# Finding the failed thermocouple: a diagnosis guarantee for reconstruction-based contributions

**Conventions.** The vector $x\in\mathbb R^n$ holds the deviations of $n$ sensor readings from their fault-free means. The monitoring index is $J(x)=x^{\mathsf T}Mx$, where $M$ is a fixed, real, symmetric, positive semidefinite matrix. Such a matrix can be written $M=B^{\mathsf T}B$, so $J(x)=\lVert Bx\rVert^2$. Hence $J(v)=0$ holds exactly when $Mv=0$. The unit vector of sensor $i$ is $e_i$, and $(Mx)_i=e_i^{\mathsf T}Mx$.

## Problem 1: Correcting one sensor

Subtract a correction $g$ from reading $i$. Which $g$ minimises the index, and by how much does the index fall?

**Solution.** Expanding the quadratic form gives

$$J(x-g e_i)=J(x)-2g\,(Mx)_i+g^2M_{ii}.$$

If $M_{ii}>0$, this is an upward parabola in $g$. Its minimum lies at

$$\hat g_i=\frac{(Mx)_i}{M_{ii}},$$

and the reduction of the index is

$$R_i(x)=J(x)-J(x-\hat g_i e_i)=\frac{(Mx)_i^2}{M_{ii}}.$$

This $R_i$ is the reconstruction-based contribution of sensor $i$.

If $M_{ii}=0$, then $J(e_i)=0$, so $Me_i=0$ and $(Mx)_i=0$ for every $x$. The index does not depend on reading $i$, and we set $R_i=0$.

In both cases the index left after the correction is nonnegative, so

$$0\le R_i(x)\le J(x).$$

## Problem 2: A pure fault

Let $x=f e_j$ with $f\neq0$ and $M_{jj}>0$. Show that no sensor has a larger contribution than the faulty one.

**Solution.** For sensor $j$, Problem 1 gives $\hat g_j=fM_{jj}/M_{jj}=f$. The correction removes the whole fault, the remaining index is $J(0)=0$, and therefore

$$R_j=J(x)=f^2M_{jj}.$$

For every other sensor, Problem 1 gives $R_i\le J(x)$. Together,

$$R_i\le R_j\qquad\text{for all } i.$$

This is the diagnosis guarantee. For $M_{ii}>0$, inserting $R_i=f^2M_{ij}^2/M_{ii}$ turns it into the Cauchy–Schwarz inequality $M_{ij}^2\le M_{ii}M_{jj}$.

## Problem 3: When is the largest contribution unique?

Find the condition under which a healthy sensor $i$ ties with the faulty sensor $j$.

**Solution.** A sensor with $M_{ii}=0$ has $R_i=0<R_j$ and cannot tie. For $M_{ii}>0$ define

$$c_{ij}=\frac{M_{ij}}{\sqrt{M_{ii}M_{jj}}},\qquad \frac{R_i}{R_j}=c_{ij}^2 .$$

A tie requires $|c_{ij}|=1$. Then $J(fe_j-\hat g_ie_i)=0$, so $fMe_j=\hat g_iMe_i$: columns $i$ and $j$ of $M$ are proportional. Conversely, if columns $i$ and $j$ of $M$ are nonzero and proportional, then $M(fe_j-ge_i)=0$ for some $g$. Hence $J(fe_j-ge_i)=0$, so $R_i=J(x)=R_j$ and the sensors tie.

The faulty sensor is thus the unique maximum if no other column of $M$ is proportional to column $j$, apart from zero columns. A rank-one matrix $M=ww^{\mathsf T}$ shows the opposite extreme: $R_i=(w^{\mathsf T}x)^2$ for every sensor with $w_i\neq0$, and these sensors cannot be told apart.

## Problem 4: A fault on top of normal variation

Now let $x=x_0+f e_j$, where the fault-free part satisfies $J(x_0)\le\delta^2$ with $\delta>0$. Let $\gamma_j$ be the largest $|c_{ij}|$ over the sensors $i\ne j$ with $M_{ii}>0$ (zero if there are none), and let $\gamma_j<1$. How large must $|f|$ be for $R_j$ to be the unique maximum?

**Solution.** Put $y=Bx$, $y_0=Bx_0$ and $u_i=Be_i/\sqrt{M_{ii}}$. The $u_i$ are unit vectors with $u_i\cdot u_j=c_{ij}$, and $R_i=(u_i\cdot y)^2$. Changing the sign of $x$ leaves every $R_i$ unchanged, so take $f>0$ and write $a=f\sqrt{M_{jj}}$. Then $y=y_0+a\,u_j$ and $\lVert y_0\rVert\le\delta$.

For either sign $s=\pm1$,

$$(u_j-s\,u_i)\cdot y=a(1-s c_{ij})+(u_j-s\,u_i)\cdot y_0\ \ge\ a(1-sc_{ij})-\delta\sqrt{2(1-sc_{ij})},$$

because $\lVert u_j-su_i\rVert^2=2(1-sc_{ij})$. The right side is positive when $a>\delta\sqrt{2/(1-sc_{ij})}$. If this holds for both signs, then $u_j\cdot y>|u_i\cdot y|$ and $R_j>R_i$. The more demanding sign has $sc_{ij}=|c_{ij}|$, so a sufficient condition for all sensors is

$$|f|>f_j^{*}=\delta\sqrt{\frac{2}{M_{jj}(1-\gamma_j)}} .$$

Sensors with $M_{ii}=0$ are covered too: here $a>\delta$, so $u_j\cdot y\ge a-\delta>0$ and $R_j>0=R_i$.

If some other sensor has $M_{ii}>0$, the threshold cannot be lowered. Choose $i$ with $|c_{ij}|=\gamma_j$, choose $s$ with $sc_{ij}=\gamma_j$, and take

$$x_0=-\frac{\delta}{\sqrt{2(1-\gamma_j)}}\left(\frac{e_j}{\sqrt{M_{jj}}}-\frac{s\,e_i}{\sqrt{M_{ii}}}\right).$$

This has $J(x_0)=\delta^2$ and turns the inequality above into an equality, so $R_i=R_j$ at $f=f_j^{*}$.

## Problem 5: An index for the five-zone furnace

A model diffusion furnace has one monitoring thermocouple per zone. These thermocouples do not feed the heater control, so a failed one changes its own reading alone. Normal variation follows two assumed patterns, a common drift that is stronger in the end zones and a tilt along the tube:

$$p=(2,1,1,1,2)^{\mathsf T},\qquad q=(-2,-1,0,1,2)^{\mathsf T}.$$

Build an index that ignores both patterns. Compare $R_i$ with the plain contributions $(Mx)_i^2$ for a pure fault in zone 1.

**Solution.** The patterns are orthogonal, with $p^{\mathsf T}p=11$ and $q^{\mathsf T}q=10$. The projector onto the space orthogonal to both is

$$M=I-\frac{pp^{\mathsf T}}{11}-\frac{qq^{\mathsf T}}{10}.$$

It satisfies $M^2=M=M^{\mathsf T}$, so it is positive semidefinite and $J(x)=\sum_i(Mx)_i^2$. The plain contributions are the terms of this sum.

The entries needed are $M_{11}=$ 0.236, $M_{22}=$ 0.809 and $M_{12}=$ −0.382. For $x=fe_1$, the ratio of zone 2 to zone 1 is

- plain contributions: $(M_{12}/M_{11})^2=$ 2.61;
- reconstruction-based contributions: $c_{12}^2=$ 0.762.

The first ratio exceeds 1, so the plain contributions blame the healthy zone 2. The second is below 1, as Problem 2 requires. Dividing by $M_{ii}$ changes the diagnosis from wrong to right.

## Problem 6: The failed thermocouple

The fault-free part of the furnace readings obeys $J(x_0)\le\delta^2$ with an assumed $\delta=$ 1 K. In one run the fault-free deviations of zones 1 to 5 would be 1.2, 0.2, 1.1, 1.8 and 2.8 K. The thermocouple of zone 1 has failed and adds an offset $f=$ −12 K. Is a correct diagnosis guaranteed? What do the contributions show, and what offset do they estimate?

**Solution.** *Guarantee.* Among the other zones, zone 2 has the largest $|c_{i1}|$, so $\gamma_1=$ 0.873. Problem 4 gives

$$f_1^{*}=\delta\sqrt{\frac{2}{M_{11}(1-\gamma_1)}},$$

which is 8.17 K. The given $x_0$ has $J(x_0)=$ 0.265 K², within the bound $\delta^2$, and $|f|$ exceeds $f_1^{*}$. Zone 1 must therefore have the largest reconstruction-based contribution.

The healthy zone 2 has the larger contribution for small faults and loses its lead at $|f|=f_1^{*}$, where the ratio $R_2/R_1$ falls through 1. The curve shows this ratio for a fault in zone 1 on top of the least favourable $x_0$ of Problem 4, with $\delta=$ 1 K held fixed. As the fault grows further, the ratio falls towards the pure-fault value $c_{12}^2=$ 0.762.

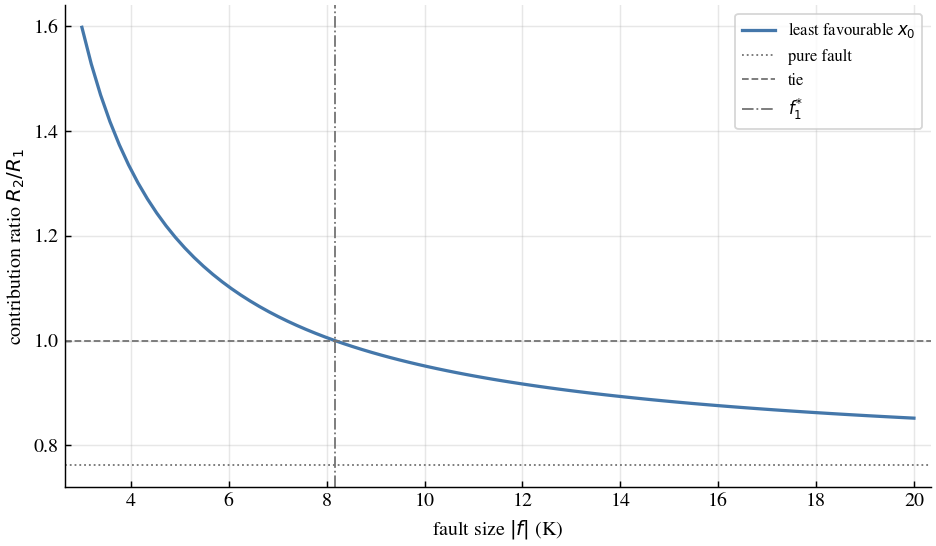

*Contributions.* With $x=x_0+fe_1$ the index is $J(x)=$ 30.9 K², above $\delta^2$, so the run is flagged. The individual values are:

| Zone | Reading $x_i$ (K) | Plain $(Mx)_i^2$ (K²) | $R_i$ (K²) |
|---|---|---|---|
| 1 | -10.8 | 7.26 | 30.7 |
| 2 | 0.2 | 18.1 | 22.4 |
| 3 | 1.1 | 5.17 | 5.68 |
| 4 | 1.8 | 0.00860 | 0.0106 |
| 5 | 2.8 | 0.378 | 1.60 |

The plain contribution is largest in zone 2, and $R_i$ is largest in zone 1. Correcting zone 1 leaves an index of 0.180 K², below $\delta^2$. Correcting zone 2 instead leaves 8.54 K², and no correction of a single zone from 2 to 5 brings the index below $\delta^2$.

*Offset.* The estimate from Problem 1 is $\hat g_1=(Mx)_1/M_{11}=$ −11.4 K. Its error is $\hat g_1-f=(Mx_0)_1/M_{11}$. Since $R_1(x_0)\le J(x_0)\le\delta^2$,

$$|\hat g_1-f|\le\frac{\delta}{\sqrt{M_{11}}},$$

which is 2.06 K for this model. Subtracting $\hat g_1$ from the reading of zone 1 gives a reconstructed deviation of 0.600 K, which differs from the fault-free deviation by no more than that bound.